# How much charge fits under a photogate before it spills?

A photogate stores electrons at the surface of a p-type semiconductor, beneath a thin oxide. A neighbouring surface region forms a barrier. Five problems lead from the charge in the depleted substrate to the number of electrons the gate holds when overflow begins. At each **Predict** prompt, commit to an answer before reading on.

**Conventions.** Depth $x$ runs from the oxide interface into the semiconductor. The potential $\phi(x)$ is zero in the neutral substrate, and $\phi_s=\phi(0)>0$ is the surface potential under the gate. An electron has potential energy $-q\phi$, with $q>0$, so a larger $\phi_s$ means a deeper well. The symbols $Q_n$ and $Q_d$ are magnitudes of charge per area: $Q_n$ for stored electrons, $Q_d$ for ionised acceptors. The gate voltage $V_G$ is measured from the substrate, and $V_{FB}$ is its flat-band value, which contains the work-function difference and any fixed oxide charge.

**Premises.** The problem is one-dimensional under the gate. The acceptor density $N_a$ is uniform, and the depleted layer has a sharp edge and contains no mobile carriers. The stored electrons form a sheet of zero thickness at $x=0$. They leave this sheet only over the barrier, so exchange with the substrate is left out.

## Problem 1. The charge of the depleted layer

The surface potential is $\phi_s$. Find the depletion depth $W$ and the acceptor charge $Q_d$ per area, with $\varepsilon$ the permittivity of the semiconductor.

**Predict:** if $\phi_s$ becomes four times as large, does $Q_d$ become two, four or sixteen times as large?

### Solution

The charge density in $0<x<W$ is $-qN_a$, so Poisson's equation reads

$$\frac{d^2\phi}{dx^2}=\frac{qN_a}{\varepsilon}.$$

At the edge $x=W$ both the potential and the field vanish. Integrating twice from there gives

$$\phi(x)=\frac{qN_a}{2\varepsilon}(W-x)^2 .$$

Setting $x=0$ gives $\phi_s=qN_aW^2/(2\varepsilon)$, and therefore

$$W=\sqrt{\frac{2\varepsilon\phi_s}{qN_a}},\qquad Q_d=qN_aW=\sqrt{2\varepsilon qN_a\phi_s}.$$

The charge grows as the square root of the potential, so the answer to the prompt is two.

The electron sheet does not appear in this result. It sits at $x=0$, outside the layer that was integrated. Once $\phi_s$ is known, $Q_d$ is known, whatever the sheet holds.

## Problem 2. Sharing the gate voltage

Now put a sheet charge $Q_n$ at the surface. The oxide has thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, hence a capacitance per area $C_{ox}=\varepsilon_{ox}/t_{ox}$. Find $Q_n$ as a function of $\phi_s$ at fixed $V_G$.

**Predict:** which charge sets the voltage across the oxide: the electrons, the acceptors, or both?

### Solution

Take the part of the oxide field that is added to its flat-band value, counted positive when it points from the gate into the semiconductor. Apply Gauss's law to a box with one face in the oxide and the other in the neutral substrate, where the field is zero. The box encloses both negative charges, so the added field is

$$E_{ox}=\frac{Q_n+Q_d}{\varepsilon_{ox}}.$$

Both charges count. The corresponding voltage is $E_{ox}t_{ox}=(Q_n+Q_d)/C_{ox}$. The gate voltage beyond flat band is divided between oxide and semiconductor:

$$V_G-V_{FB}=\frac{Q_n+Q_d}{C_{ox}}+\phi_s .$$

Write $U=V_G-V_{FB}$, insert $Q_d$ from Problem 1 and solve for the stored charge:

$$Q_n(\phi_s)=C_{ox}\,(U-\phi_s)-\sqrt{2\varepsilon qN_a\phi_s}.$$

The first term is the total negative charge that the gate calls for. The second is the part already supplied by acceptors.

## Problem 3. Where filling starts, and which way it goes

The gate is biased with $U>0$ and the well is empty. Find its surface potential $\phi_0$. Then find how $\phi_s$ responds when electrons arrive.

**Predict:** does an arriving electron make the well deeper or shallower?

### Solution

It helps to collect the doping into one voltage,

$$V_D=\frac{2\varepsilon qN_a}{C_{ox}^2},\qquad\text{so that}\qquad \frac{Q_d}{C_{ox}}=\sqrt{V_D\phi_s}.$$

With $Q_n=0$, the balance of Problem 2 becomes a quadratic equation for $\sqrt{\phi_0}$:

$$\phi_0+\sqrt{V_D}\,\sqrt{\phi_0}=U .$$

Since $\sqrt{\phi_0}$ is positive, the root to take is

$$\phi_0=\left(\sqrt{U+\frac{V_D}{4}}-\frac{\sqrt{V_D}}{2}\right)^2 .$$

For the response to filling, differentiate $Q_n(\phi_s)$ at fixed $V_G$:

$$\frac{dQ_n}{d\phi_s}=-(C_{ox}+C_d),\qquad C_d=\sqrt{\frac{\varepsilon qN_a}{2\phi_s}}=\frac{\varepsilon}{W}.$$

Both capacitances are positive, so $\phi_s$ falls as $Q_n$ rises. The well becomes shallower. Seen from the electron sheet, the oxide and the depleted layer act as two capacitors in parallel.

## Problem 4. The barrier sets the capacity

The surface of the neighbouring region is held at a potential $\phi_b$, with $0<\phi_b<\phi_0$, independent of the stored charge. In this model no electron crosses while $\phi_s>\phi_b$, and every further electron leaves once $\phi_s=\phi_b$. Find the full-well charge per area, $Q_{fw}$.

**Predict:** the surface potential swings from $\phi_0$ down to $\phi_b$. Is the capacity equal to $C_{ox}(\phi_0-\phi_b)$, or is it larger or smaller?

### Solution

An electron under the gate faces an energy step $q(\phi_s-\phi_b)$. Filling lowers this step until it vanishes at $\phi_s=\phi_b$. Problem 3 showed that $Q_n$ rises steadily as $\phi_s$ falls, so the largest charge held is the value at $\phi_b$:

$$\boxed{Q_{fw}=C_{ox}\,(V_G-V_{FB}-\phi_b)-\sqrt{2\varepsilon qN_a\phi_b}}$$

To answer the prompt, build the same charge by adding up the filling steps:

$$Q_{fw}=\int_{\phi_b}^{\phi_0}(C_{ox}+C_d)\,d\phi_s
=C_{ox}(\phi_0-\phi_b)+\sqrt{2\varepsilon qN_a}\left(\sqrt{\phi_0}-\sqrt{\phi_b}\right).$$

The capacity is larger than $C_{ox}(\phi_0-\phi_b)$. The first term is the charge added to the gate during filling. The second is the acceptor charge that drops out of the balance as the depleted layer shrinks, and stored electrons take its place.

The two forms agree because the empty well obeys $C_{ox}\phi_0+\sqrt{2\varepsilon qN_a\phi_0}=C_{ox}U$. Replacing the $\phi_0$ terms by $C_{ox}U$ turns the second form into the boxed one.

The minus sign in the boxed result therefore has a definite meaning. It removes the acceptor charge that is **still present at overflow**, which is why its argument is $\phi_b$ and not $\phi_0$.

**Predict once more:** at what gate voltage does the capacity vanish?

Setting $Q_{fw}=0$ gives

$$V_{G,\min}=V_{FB}+\phi_b+\sqrt{V_D\phi_b}.$$

At this voltage the empty well has $\phi_0=\phi_b$. Above it, with $\phi_b$ held fixed, each further volt on the gate adds a charge $C_{ox}\times 1\ \mathrm{V}$ per area.

## Problem 5. A square photogate with a thin oxide

A model photogate is a square of side 5 µm with an oxide of 7 nm. The barrier surface potential is $\phi_b=$ 0.8 V, measured from the neutral substrate. The remaining parameters are assumed:

- relative permittivity of the oxide: 4, assumed
- relative permittivity of the semiconductor: 12, assumed
- acceptor density: 10¹⁵ cm$^{-3}$, assumed
- gate voltage: 2 V, assumed
- flat-band voltage: −0.8 V, assumed

Find the number of electrons at overflow. Then find the loss of capacity when $\phi_b$ is raised by an assumed 0.1 V.

**Predict:** will most of the capacity come from charge added to the gate, or from the shrinking depleted layer?

### Solution

**Step 1: capacitance and available voltage.** The oxide gives $C_{ox}=$ 0.00506 F/m². The voltage beyond flat band is $U=$ 2.8 V.

**Step 2: check that the barrier lies below the empty-well potential.** The doping voltage is $V_D=$ 1.33 mV, and the formula of Problem 3 gives $\phi_0=$ 2.74 V. This exceeds $\phi_b$, so the well can store charge.

**Step 3: evaluate the two terms at overflow.** Divided by $q$, they are

- total negative charge called for by the gate: 6.32 × 10¹² cm$^{-2}$
- acceptor charge still present: 1.03 × 10¹¹ cm$^{-2}$

Their difference is $Q_{fw}/q=$ 6.21 × 10¹² cm$^{-2}$.

**Step 4: multiply by the area.** With $A$ the gate area, the full well is

$$N_{fw}=\frac{A\,Q_{fw}}{q},$$

which equals **1.55 × 10⁶ electrons** for this model photogate.

The two ends of the filling process compare as follows.

| Quantity | Empty well | At overflow |
|---|---:|---:|
| Surface potential (V) | 2.74 | 0.8 |
| Oxide voltage beyond flat band (V) | 0.0604 | 2 |
| Depletion depth (µm) | 1.91 | 1.03 |
| Ionised acceptors under the gate | 4.77 × 10⁴ | 2.58 × 10⁴ |
| Stored electrons | 0 | 1.55 × 10⁶ |

In each column the surface potential and the oxide voltage add up to $U$.

Step 4 compares the two ends of filling, and the plot shows the potential $\phi(x)$ in the semiconductor for both, with the gate voltage fixed at 2 V and the acceptor density at 10¹⁵ cm$^{-3}$. Filling lowers the surface potential from 2.74 V to the barrier value of 0.8 V, while the edge of the depleted layer moves towards the oxide.

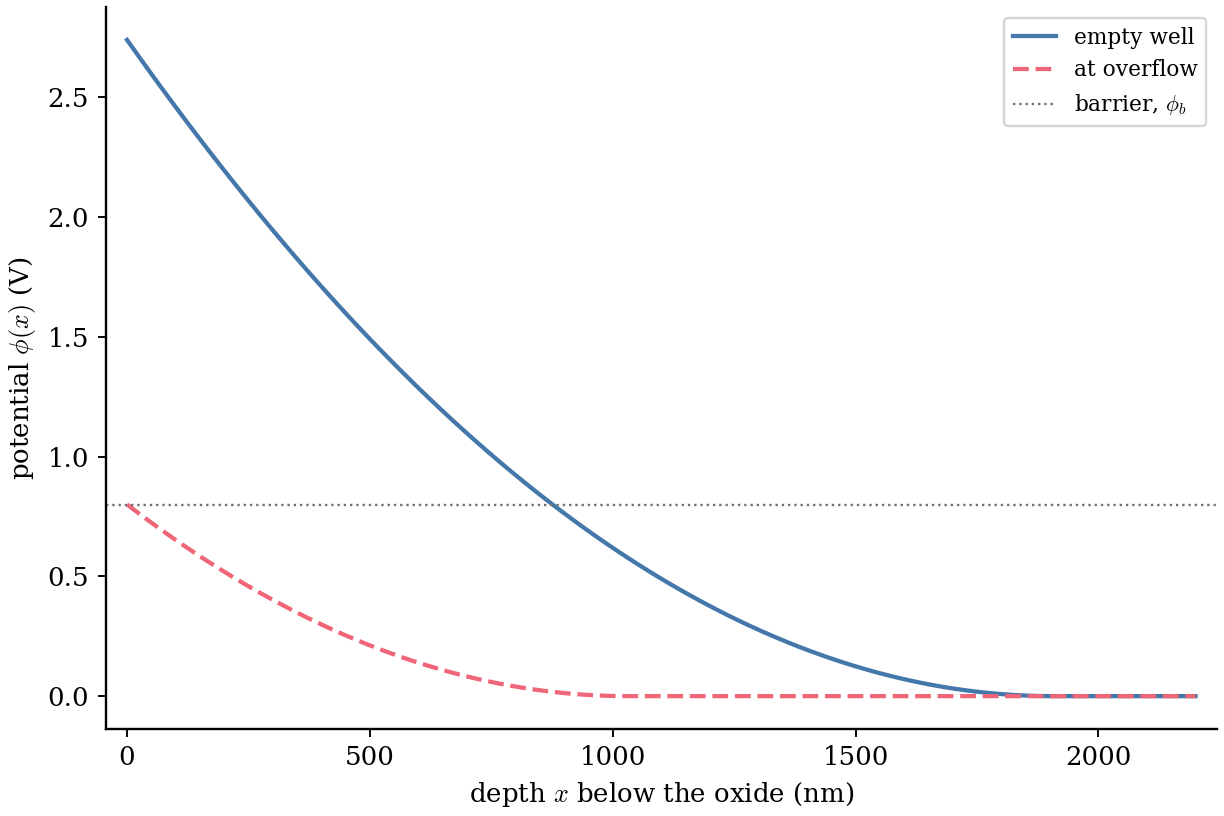

**Step 5: answer the prompt.** The charge added to the gate during filling accounts for 1.53 × 10⁶ electrons. The shrinking depleted layer accounts for 2.19 × 10⁴. The gate supplies the larger share, and the two shares add up to $N_{fw}$.

**Step 6: raise the barrier potential.** First predict the sign. A higher $\phi_b$ lowers the energy of an electron in the barrier region, so the exit opens earlier and the capacity falls. With $\Delta\phi$ the change in barrier potential, the boxed result gives the loss

$$\Delta N=\frac{A}{q}\left[C_{ox}\Delta\phi+\sqrt{2\varepsilon qN_a}\left(\sqrt{\phi_b+\Delta\phi}-\sqrt{\phi_b}\right)\right].$$

For $\Delta\phi=$ 0.1 V this is 8.05 × 10⁴ electrons, leaving a full well of 1.47 × 10⁶ electrons.

**Step 7: locate the onset of storage.** With the original barrier, the capacity vanishes at $V_{G,\min}=$ 0.0326 V. The assumed gate voltage lies above this value, and the excess multiplied by $AC_{ox}/q$ reproduces $N_{fw}$.